# Stationarity and lower-bound property of an approximate decoupling matrix

The normalized elimination of the small component (NESC) reduces a one-electron Dirac matrix to an eigenvalue problem for the large component, by means of a matrix $X$ that maps large components onto small ones. If $X$ is replaced by an approximation, and the metric is built from that same approximation, the electronic eigenvalues acquire no error of first order and none of them rises.

## Statement

### Conventions and premise

Atomic units are used, with $c=1/\alpha$, and the rest energy is subtracted. In an orthonormal basis of $N$ large-component and $M$ small-component functions, the Dirac operator, or one symmetry block of it, is the Hermitian matrix

$$H=\begin{pmatrix}h_{11}&h_{12}\\ h_{21}&h_{22}\end{pmatrix},\qquad h_{11}=V_{11},\qquad h_{22}=V_{22}-2c^2 . \tag{1}$$

Here $V_{11}$ and $V_{22}$ are matrices of the potential energy, and $h_{12}=h_{21}^\dagger$ is the matrix of $c\,\boldsymbol\sigma\cdot\mathbf p$. The eigenvalues are ordered as $\omega_1\le\dots\le\omega_M\le E_1\le\dots\le E_N$. The upper $N$ are called electronic and have orthonormal eigenvectors $\psi_k=(\varphi_k,\chi_k)$, with large component $\varphi_k$ and small component $\chi_k$. The lower $M$ have orthonormal eigenvectors $\xi_\nu$.

Inequalities between matrices refer to their quadratic forms. The premise is the gap condition

$$E_1-h_{22}>0 . \tag{2}$$

For an attractive potential, $V_{22}\le0$, it holds whenever $E_1>-2c^2$.

Under (2) the $\varphi_k$ are linearly independent. Otherwise some nonzero combination of the $\psi_k$ would have no large component, and its energy expectation value would be both at least $E_1$ and, by (2), below $E_1$. There is therefore a unique $M\times N$ decoupling matrix $X$ with $\chi_k=X\varphi_k$ for all $k$.

For any $M\times N$ matrix $\tilde X=X+\delta X$, the NESC Hamiltonian and its own metric are

$$L(\tilde X)=h_{11}+h_{12}\tilde X+\tilde X^\dagger h_{21}+\tilde X^\dagger h_{22}\tilde X,\qquad S(\tilde X)=1+\tilde X^\dagger\tilde X . \tag{3}$$

Equivalently, $L=G^\dagger HG$ and $S=G^\dagger G$, where $G$ maps a large component $a$ to the vector $(a,\tilde Xa)$. The NESC eigenvalues $\tilde E_1\le\dots\le\tilde E_N$ solve

$$L(\tilde X)\,a_k=\tilde E_k\,S(\tilde X)\,a_k . \tag{4}$$

For $\tilde X=X$ one has $G\varphi_k=\psi_k$, so that (4) has the eigenvalues $E_k$ and the eigenvectors $\varphi_k$, with $\varphi_k^\dagger S(X)\varphi_k=1$.

### Results

**1. Error at fixed large component.** Define $d_k=\delta X\,\varphi_k$, the norm $n_k=\varphi_k^\dagger S(\tilde X)\varphi_k$ and the quotient $R_k=\varphi_k^\dagger L(\tilde X)\varphi_k/n_k$. For $\delta X$ of any size,

$$R_k-E_k=\frac{d_k^\dagger(h_{22}-E_k)\,d_k}{n_k}=-\frac{2c^2\lVert d_k\rVert^2}{n_k}+\frac{d_k^\dagger(V_{22}-E_k)\,d_k}{n_k}. \tag{5}$$

This is negative unless $d_k=0$. It reduces to $-2c^2\lVert d_k\rVert^2$ when $n_k$ is close to 1 and the mean of $V_{22}-E_k$ in $d_k$ is small in magnitude compared with $2c^2$.

**2. Stationarity.** Let $\tilde X=X+tY$, with a fixed matrix $Y$ and real $t$. For a nondegenerate level,

$$\tilde E_k=E_k+O(t^2). \tag{6}$$

**3. Lower bound.** For every $\tilde X$,

$$\tilde E_k\le E_k\quad(k=1,\dots,N),\qquad \tilde E_1\le R_1\le E_1 . \tag{7}$$

Thus $E_k$ is the maximum of $\tilde E_k$ over all $\tilde X$, and $\tilde E_1$ lies strictly below $E_1$ if $d_1\ne0$.

## First derivation: subspaces of the four-component space

Since $L=G^\dagger HG$ and $S=G^\dagger G$, problem (4) is the Rayleigh–Ritz problem of $H$ in the range of $G$. This subspace has dimension $N$, because $Ga=0$ implies $a=0$. Its Ritz values do not depend on the basis chosen in it.

### Error at fixed large component

The trial vector belonging to $\varphi_k$ is $G\varphi_k=\psi_k+\delta_k$, with $\delta_k=(0,d_k)$, and its squared norm is $n_k$. The Hermitian matrix $H-E_k$ annihilates $\psi_k$ from either side, so the cross terms vanish:

$$n_k(R_k-E_k)=(\psi_k+\delta_k)^\dagger(H-E_k)(\psi_k+\delta_k)=\delta_k^\dagger(H-E_k)\,\delta_k .$$

The vector $\delta_k$ has no large component and picks out the block $h_{22}-E_k$. This gives (5). The sign follows from (2) and $E_k\ge E_1$.

### Stationarity

For $\delta X=tY$ the subspace is spanned by the vectors $\psi_k+t\eta_k$, where $\eta_k=(0,Y\varphi_k)$. Expand these in the eigenvectors of $H$, and write

$$U_{jk}=\psi_j^\dagger\eta_k,\qquad B_{\nu k}=\xi_\nu^\dagger\eta_k .$$

The electronic coefficients form the matrix $1+tU$, and the remaining coefficients form $tB$. For small $t$ the matrix $1+tU$ is invertible, so the same subspace has the basis

$$\psi_k+\sum_\nu\xi_\nu\,\Theta_{\nu k},\qquad \Theta=tB(1+tU)^{-1}.$$

With $\mathcal E=\operatorname{diag}(E_k)$ and $\Omega=\operatorname{diag}(\omega_\nu)$, the Ritz problem in this basis reads

$$(\mathcal E+\Theta^\dagger\Omega\,\Theta)\,y=\tilde E\,(1+\Theta^\dagger\Theta)\,y . \tag{8}$$

No term is linear in $\Theta$, because $H$ does not couple its two sets of eigenvectors. Multiplication on both sides by $(1+\Theta^\dagger\Theta)^{-1/2}$ turns (8) into the ordinary eigenvalue problem of a Hermitian matrix $\mathcal E+O(t^2)$. By Weyl's inequality each ordered eigenvalue moves by at most the norm of the perturbation, which proves (6).

For a nondegenerate level, the leading shift is the diagonal element of $\Theta^\dagger(\Omega-E_k)\Theta$:

$$\tilde E_k-E_k=-t^2\sum_\nu(E_k-\omega_\nu)\,\lvert\xi_\nu^\dagger\eta_k\rvert^2+O(t^3). \tag{9}$$

The same expansion applied to $\eta_k^\dagger(H-E_k)\eta_k$ contains the electronic states as well. Subtracting it from (9) gives

$$\tilde E_k-R_k=-t^2\sum_j(E_j-E_k)\,\lvert\psi_j^\dagger\eta_k\rvert^2+O(t^3). \tag{10}$$

Relaxation of the large component therefore contributes in the same order as (5). For $k=1$ no term of this sum raises the energy.

### Lower bound

Consider two subspaces. The first is spanned by $\xi_1,\dots,\xi_M,\psi_1,\dots,\psi_k$. It has dimension $M+k$, and every expectation value of $H$ in it is at most $E_k$. The second is spanned by the Ritz vectors $Ga_k,\dots,Ga_N$. It has dimension $N-k+1$, and every expectation value in it is at least $\tilde E_k$.

The dimensions add up to $N+M+1$, one more than the dimension of the whole space. The subspaces therefore share a normalized vector $v$, and

$$\tilde E_k\le v^\dagger Hv\le E_k .$$

This is the dimension count of the minimax principle. Finally, $\tilde E_1$ is the minimum of the Rayleigh quotient of (4), so $\tilde E_1\le R_1$. Together with (5), this completes (7).

## Second derivation: elimination and completion of the square

For a real energy $\varepsilon$ above the spectrum of $h_{22}$, define

$$K=\varepsilon-h_{22}>0,\qquad X_\varepsilon=K^{-1}h_{21},\qquad F(\varepsilon)=h_{11}-\varepsilon+h_{12}K^{-1}h_{21}.$$

By (2), every $E_k$ is such an energy. The lower and upper rows of $H\psi_k=E_k\psi_k$ then give, in turn,

$$\chi_k=X_{E_k}\varphi_k,\qquad F(E_k)\,\varphi_k=0 . \tag{11}$$

From (3), the matrix $Q(\varepsilon)=L(\tilde X)-\varepsilon S(\tilde X)$ is a quadratic function of $\tilde X$:

$$Q(\varepsilon)=h_{11}-\varepsilon+h_{12}\tilde X+\tilde X^\dagger h_{21}-\tilde X^\dagger K\tilde X .$$

Substituting $h_{21}=KX_\varepsilon$ and completing the square yields

$$Q(\varepsilon)=F(\varepsilon)-(\tilde X-X_\varepsilon)^\dagger K\,(\tilde X-X_\varepsilon). \tag{12}$$

### Error at fixed large component

Set $\varepsilon=E_k$ and take the expectation value of (12) in $\varphi_k$. The left side is $n_k(R_k-E_k)$. On the right, (11) removes $F$ and gives $(\tilde X-X_{E_k})\varphi_k=\tilde X\varphi_k-\chi_k=d_k$. What remains is $-d_k^\dagger Kd_k$, which is (5) together with its sign.

### Stationarity

For $\tilde X=X+tY$, the eigenvalues are the roots of the polynomial $D(\varepsilon,t)=\det Q$. If $E_k$ is nondegenerate, the null space of $Q$ at $(\varepsilon,t)=(E_k,0)$ is spanned by $\varphi_k$. The adjugate of $Q$ at this point is then $\kappa\,\varphi_k\varphi_k^\dagger$, with $\kappa\ne0$. Jacobi's formula for the derivative of a determinant gives

$$\partial_\varepsilon D=-\kappa\,\varphi_k^\dagger S(X)\varphi_k=-\kappa ,$$

and, with the $t$ derivative taken from (12),

$$\partial_tD=-2\kappa\operatorname{Re}\left[\varphi_k^\dagger Y^\dagger K\,(X-X_{E_k})\varphi_k\right]=0 .$$

The last expression vanishes because $X$ and $X_{E_k}$ both map $\varphi_k$ to $\chi_k$. By the implicit function theorem the root is analytic in $t$, with slope $-\partial_tD/\partial_\varepsilon D=0$ at $t=0$. This proves (6).

### Lower bound

For a Hermitian matrix $J$, let $\mathcal N(J)$ be the number of its eigenvalues that are negative or zero. It equals the largest dimension of a subspace on which the form of $J$ is nonpositive. By Sylvester's law of inertia it is unchanged by a congruence. Multiplying out verifies the congruence

$$H-\varepsilon=T^\dagger\begin{pmatrix}F(\varepsilon)&0\\0&-K\end{pmatrix}T,\qquad T=\begin{pmatrix}1&0\\-X_\varepsilon&1\end{pmatrix}. \tag{13}$$

The block $-K$ has $M$ negative eigenvalues, so $\mathcal N(H-\varepsilon)=M+\mathcal N(F(\varepsilon))$. At $\varepsilon=E_k$ the left side is at least $M+k$, and hence $\mathcal N(F(E_k))\ge k$.

Equation (12) implies $Q\le F$. Any subspace on which $F$ is nonpositive is therefore one on which $Q$ is nonpositive, and $\mathcal N(Q(E_k))\ge k$. The $S$-orthonormal eigenvectors of (4) make $Q(\varepsilon)$ congruent to $\operatorname{diag}(\tilde E_j-\varepsilon)$. At least $k$ of the $\tilde E_j$ thus lie at or below $E_k$, which means $\tilde E_k\le E_k$.

Finally, $\varphi_1^\dagger(L-R_1S)\varphi_1=0$ shows that $L-R_1S$ is not positive definite. Hence $\tilde E_1\le R_1$, and (5) completes (7).

## What each route assumes

**Both routes** take a finite Hermitian matrix and compare $\tilde E_k$ with the eigenvalue $E_k$ in the same basis. Neither needs a small $\delta X$ for results 1 and 3.

**The first route** uses the complete set of eigenvectors of $H$. Its dimension count uses no property of $h_{22}$ and holds for any $N$-dimensional subspace. The gap condition enters in the existence of $X$ and in the sign of (5). This route proves (6) for degenerate levels too, and it supplies the coefficient (9) for nondegenerate ones.

**The second route** uses the block structure and the positivity of $K$, which provides the inverse, the sign of the square in (12) and the count $M$ in (13). It does not use the vectors $\xi_\nu$. For (5) and for $\tilde E_k\le E_k$, the condition $E_k-h_{22}>0$ at the level in question suffices, and $X$ need not exist, since $d_k=\tilde X\varphi_k-\chi_k$ is defined by one eigenvector. Its proof of stationarity requires $X$ and a nondegenerate level.

**The metric** must be built from the same $\tilde X$ as $L$ in both routes. Suppose that $L(X+tY)$ is paired instead with the frozen metric $S(X)$, and call the eigenvalues $\hat E_k$. Equation (5) gives $\varphi_k^\dagger L\varphi_k=E_kn_k+O(t^2)$, while $n_k=1+2t\operatorname{Re}(\chi_k^\dagger Y\varphi_k)+O(t^2)$. First-order perturbation theory for a nondegenerate level then yields

$$\hat E_k-E_k=2tE_k\operatorname{Re}(\chi_k^\dagger Y\varphi_k)+O(t^2). \tag{14}$$

Unless this coefficient vanishes, stationarity is lost, and the bound fails for one sign of $t$.

## Example: the free-particle matrix for Cu²⁸⁺

The ion is modelled as one electron in the potential $V=-Z/r$ of a fixed point nucleus with $Z$ = 29. For one $s_{1/2}$ symmetry block, take the radial functions

$$b_n(r)=\frac{(2\zeta)^{3/2}}{n}\,e^{-\zeta r}\,\mathcal L^{(1)}_{n-1}(2\zeta r),\qquad n=1,\dots,N,$$

where the associated Laguerre polynomials obey $\mathcal L^{(1)}_{n-1}(0)=n$. The assumed basis size is $N=M$ = 16, and the assumed scale is $\zeta$ = 80 bohr⁻¹. The computed levels and shifts belong to this model. Laguerre orthogonality and the recurrence relations give

$$O_{mn}=\int_0^\infty b_mb_n\,r^2dr=2\delta_{mn}-\delta_{m,n+1}-\delta_{m+1,n},\qquad \int_0^\infty b_m'b_n'\,r^2dr=\zeta^2(4\delta_{mn}-O_{mn}),$$

$$A_{mn}=\int_0^\infty b_mb_n\,r\,dr=\frac{2\zeta}{n}\delta_{mn},\qquad W_{mn}=\int_0^\infty b_m'b_n'\,r\,dr=2\zeta^3\,\frac{2\min(m,n)^2-n\delta_{mn}}{mn}.$$

Sine vectors diagonalize the tridiagonal overlap $O$. The functions $u_j=\sum_nC_{nj}b_n$ are therefore orthonormal and diagonalize the matrix of $p^2$, with eigenvalues $p_j^2$, where

$$C_{nj}=\frac{\sin n\theta_j}{\sqrt{2(N+1)}\,\sin(\theta_j/2)},\qquad p_j=\zeta\cot\frac{\theta_j}{2},\qquad\theta_j=\frac{j\pi}{N+1}.$$

The small-component functions are taken as $\boldsymbol\sigma\cdot\mathbf p\,u_j/p_j$, which are also orthonormal. With $P=\operatorname{diag}(p_j)$,

$$h_{11}=-Z\,C^{\mathsf T}AC,\qquad h_{12}=cP,\qquad V_{22}=-Z\,P^{-1}C^{\mathsf T}WCP^{-1}.$$

Without the potential, $H$ separates into $2\times2$ blocks. The ratio of small to large component in their upper eigenvectors defines the diagonal free-particle matrix

$$(X_0)_{jj}=\frac{c\,p_j}{c^2+\sqrt{c^4+c^2p_j^2}} . \tag{15}$$

With the potential, diagonalization of $H$ gives $E_1$ = -425.316 hartree. The largest eigenvalue of $h_{22}$ is -37644.4 hartree, so (2) holds. The choice $\tilde X=X_0$ gives $\lVert d_1\rVert^2$ = 2.93 × 10⁻⁵, $n_1$ = 0.99939 and $\tilde E_1$ = -426.713 hartree. The shift is made up as follows.

| Contribution | Value (hartree) |
|---|---|
| $-2c^2\lVert d_1\rVert^2/n_1$ | -1.102 |
| $d_1^\dagger(V_{22}-E_1)d_1/n_1$ | -0.110 |
| Their sum, $R_1-E_1$ | -1.212 |
| Relaxation, $\tilde E_1-R_1$ | -0.185 |
| Total, $\tilde E_1-E_1$ | -1.397 |

The ordering is $\tilde E_1<R_1<E_1$, as (7) requires. The term in $2c^2$ supplies 90.9 % of the error at fixed large component.

The path $\tilde X=X+t(X_0-X)$ joins the decoupling matrix to the free-particle one. Along it, (9) predicts a coefficient of $t^2$ equal to −1.353 hartree, and (14) predicts a slope of 0.274 hartree for the frozen metric. Direct diagonalization gives the following values, in hartree.

| $t$ | $\tilde E_1-E_1$ | $(\tilde E_1-E_1)/t^2$ | $\hat E_1-E_1$ |
|---|---|---|---|
| −0.01 | −1.35 × 10⁻⁴ | −1.353 | −0.00287 |
| 0.01 | −1.35 × 10⁻⁴ | −1.354 | 0.00260 |
| 0.1 | −0.0136 | −1.357 | 0.0137 |
| 1 | −1.40 | −1.397 | −1.13 |

With its own metric the eigenvalue falls below $E_1$ on both sides of $t=0$. With the frozen metric the error changes sign between the first two rows, so that the eigenvalue lies above $E_1$ on one side.

The plot below follows both errors along the path $\tilde X=X+t(X_0-X)$ near $t=0$, together with the leading terms of (9) and (14), for $Z$ = 29, $N$ = 16 and $\zeta$ = 80 bohr⁻¹. With its own metric the eigenvalue stays close to the parabola of (9) and touches $E_1$ only at its maximum, $t=0$. With the frozen metric it crosses $E_1$ there with the slope 0.274 hartree and remains above it for a range of positive $t$, until the second-order term brings it back below.

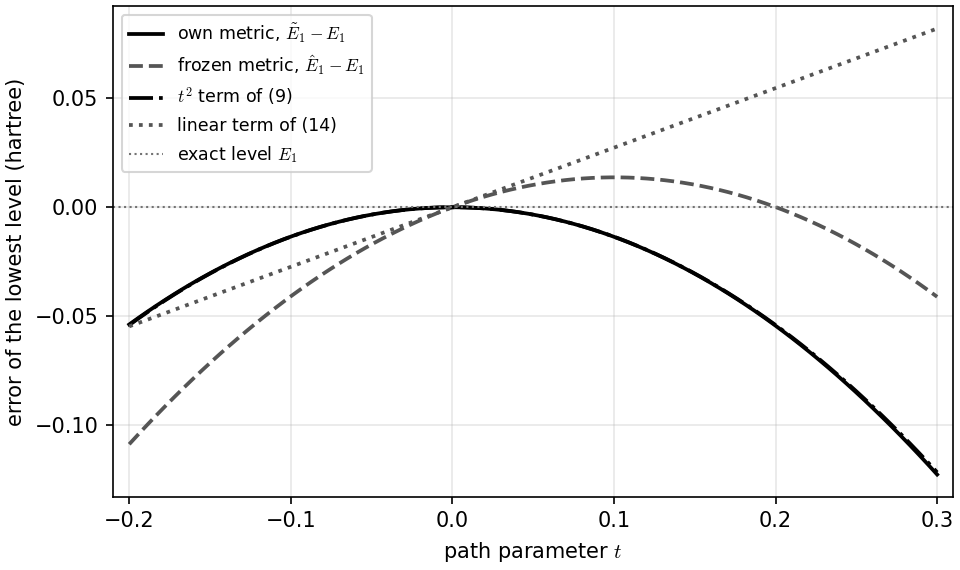

